Out-of-plane mismatch of a coherent Si:As layer on Si(001)

Problem

I take a Si:As layer with a uniform arsenic concentration C = 5 × 10²⁰ cm⁻³ and a thickness t = 500 nm, grown coherently on undoped Si(001). Coherent means that the in-plane lattice parameter of the layer equals the lattice parameter a_s of the substrate. Released from the substrate, the doped crystal would be cubic, with the free lattice parameter

a_f = a_s(1 + βC).   (1)

For the model I assume β = -4 × 10⁻²⁵ cm³ and a_s = 0.54 nm. Results that rest on these two assumed parameters are the model's and are not measured properties of Si:As. The elastic constants of silicon are the compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018), and I take them to hold in the doped layer too. The X-ray wavelength is λ = 0.154 nm.

I want to find:

(a) the elastic strains of the layer in and normal to the plane;
(b) its out-of-plane lattice mismatch to the substrate;
(c) its stress and its elastic energy per unit area;
(d) the shift of its 004 Bragg angle, and the thickness above which the substrate's Bragg angle lies outside the layer's main diffraction maximum;
(e) the error in C if the mismatch is read as the change of the free lattice parameter.

Premises and conventions

I put x and y along the cube axes [100] and [010], and z along the surface normal [001]. The substrate is rigid and flat. The layer is laterally infinite and uniform, its top surface is free of load, and it obeys linear elasticity. Layer and substrate are at the same temperature. Tensile strain and tensile stress are positive.

Two reference lengths enter. Elastic strain is measured from a_f, because the layer is free of stress at that lattice parameter. Mismatch is measured from a_s. With a⊥ for the lattice parameter of the coherent layer along z, I define the free mismatch f and the out-of-plane mismatch m by

f = (a_f − a_s)/a_s = βC,   m = (a⊥ − a_s)/a_s.

Solution

(a) Strains

The free mismatch is

f = (-4 × 10⁻²⁵ cm³) × (5 × 10²⁰ cm⁻³) = −2.00 × 10⁻⁴.

Coherence forces both in-plane cell edges from a_f to a_s and keeps them at right angles. Hence ε_xy = 0 and

ε_xx = ε_yy = ε∥ = (a_s − a_f)/a_f = −f/(1 + f).   (2)

For the normal strain ε_zz = ε⊥ I need a condition on the stress. In a laterally uniform layer, mechanical equilibrium reduces to dσ_xz/dz = dσ_yz/dz = dσ_zz/dz = 0. These three components vanish at the free surface, so they vanish throughout the layer. In cubic axes each shear stress is proportional to the corresponding shear strain, which gives ε_xz = ε_yz = 0: the strained cell is tetragonal.

Hooke's law for the normal components of a cubic crystal reads

σ_xx = σ_yy = (C₁₁ + C₁₂)ε∥ + C₁₂ε⊥,   (3)

σ_zz = 2C₁₂ε∥ + C₁₁ε⊥.   (4)

Setting σ_zz = 0 in (4), I get

ε⊥ = −Kε∥,   with K = 2C₁₂/C₁₁.   (5)

The numbers are

K = 2 × (63.94 GPa)/(165.64 GPa) = 0.772,
ε∥ = 2.00 × 10⁻⁴,
ε⊥ = −1.54 × 10⁻⁴.

With the assumed negative β, the layer is stretched in the plane and contracts along the normal.

(b) Out-of-plane mismatch

By the definition of the strain, a⊥ = a_f(1 + ε⊥). I insert (1), (2) and (5):

a⊥ = a_s(1 + f)[1 + Kf/(1 + f)] = a_s(1 + f + Kf).

Subtracting a_s and dividing by it gives

m = (1 + 2C₁₂/C₁₁)βC.   (6)

The term βC is the change of the free lattice parameter. The term KβC is the elastic response to the in-plane constraint, and it has the same sign because K is positive. For this layer

m = 1.772 × (−2.00 × 10⁻⁴) = −3.54 × 10⁻⁴,

a⊥ − a_s = m × (0.54 nm) = −1.91 × 10⁻⁴ nm.

To see to what order (6) is fixed by the premises, I repeat the step with logarithmic strains, which agree with those above to first order. Equation (5) then reads ln(a⊥/a_f) = −K ln(a_s/a_f), so that a⊥/a_s = (1 + f)^(1 + K) and

m = (1 + K)f + K(1 + K)f²/2 + …

The linear term is the same, while the quadratic term depends on the choice of strain measure. I therefore hold (6) as a result to first order in βC. Here the two versions differ by the fraction K|f|/2 = 7.7 × 10⁻⁵ of m.

(c) Stress and energy

Putting (5) into (3) gives the in-plane stress

σ∥ = Mε∥,   with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (7)

The biaxial modulus is M = 180.2 GPa, and

σ∥ = (180.2 GPa) × (2.00 × 10⁻⁴) = 36.1 MPa,

which is tensile. The elastic energy density is half the sum of the products of stress and strain. Since σ_zz and the shear stresses vanish, the two in-plane terms remain:

u = (σ_xx ε_xx + σ_yy ε_yy)/2 = Mε∥² = 7210 J/m³.

The energy per unit area is

ut = (7210 J/m³) × (5.00 × 10⁻⁷ m) = 0.00361 J/m².

(d) The 004 reflection

I use kinematic diffraction without refraction, with θ the angle between the beam and the (001) planes. The atomic planes of the diamond structure along [001] are spaced by d_s = a_s/4 in the substrate and by d = a⊥/4 = d_s(1 + m) in the layer. Bragg's law for the substrate, 2d_s sin θ_s = λ, gives

sin θ_s = 2 × (0.154 nm)/(0.54 nm) = 0.5704,   θ_s = 34.78°.

For the layer, sin θ = sin θ_s/(1 + m). With θ = θ_s + Δθ, the first-order terms give cos θ_s Δθ = −m sin θ_s, or

Δθ = −m tan θ_s.   (8)

Thus

Δθ = −(−3.54 × 10⁻⁴) × 0.694 = 2.46 × 10⁻⁴ rad = 0.0141°.

The layer's maximum lies at a higher angle than the substrate's.

For its width I treat the layer as N = t/d identical planes. Waves scattered by neighbouring planes differ in phase by φ = 4πd sin θ/λ, and the geometric sum of the N amplitudes gives an intensity proportional to sin²(Nφ/2)/sin²(φ/2). The main maximum at φ = 2π is bounded by zeros at |φ − 2π| = 2π/N. At the substrate's Bragg angle the phase is φ = 2πd/d_s = 2π(1 + m). That angle lies outside the main maximum when N|m| > 1, that is, when t exceeds

t_min = d/|m| = (0.135 nm)/(3.54 × 10⁻⁴) = 381 nm.

The layer of 500 nm meets this condition.

The 004 intensity of the layer, divided by its peak value, is plotted against θ − θ_s at fixed m = −3.54 × 10⁻⁴ for the given t = 500 nm, for t_min = 381 nm and for t_min/2. The maximum stays at Δθ = 0.0141° and narrows as the layer thickens. The substrate's Bragg angle lies inside the main maximum for the thinnest layer, on its first zero at t_min, and outside it for the given layer.

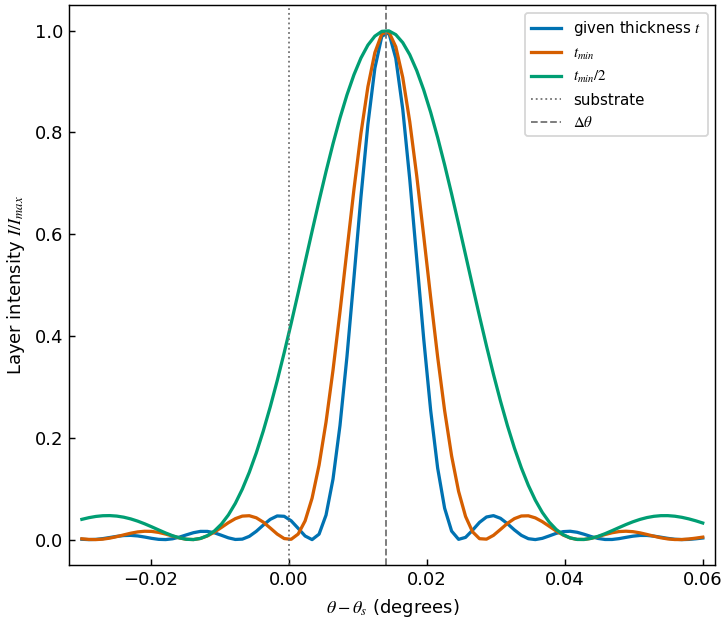

(e) Reading the concentration back

Combining (6) and (8), I find the concentration from a peak shift as

C = −Δθ/[(1 + K)β tan θ_s].

If I took m for the change of the free lattice parameter, I would drop the factor 1 + K and obtain the apparent concentration

C_app = m/β = (1 + K)C = 8.86 × 10²⁰ cm⁻³.

This is too high by the fraction K, or 77.2 %. The relative error is set by C₁₂/C₁₁ and is independent of the assumed β and a_s.

Result

For a uniform, coherent, linearly elastic cubic layer with a free surface on a rigid (001) substrate, the out-of-plane mismatch is (1 + 2C₁₂/C₁₁)βC to first order in βC. With the elastic constants of silicon the factor is 1.772. The model Si:As layer has an out-of-plane mismatch of −3.54 × 10⁻⁴ relative to the substrate, an out-of-plane elastic strain of −1.54 × 10⁻⁴ relative to its own free lattice, and a tensile in-plane stress of 36.1 MPa.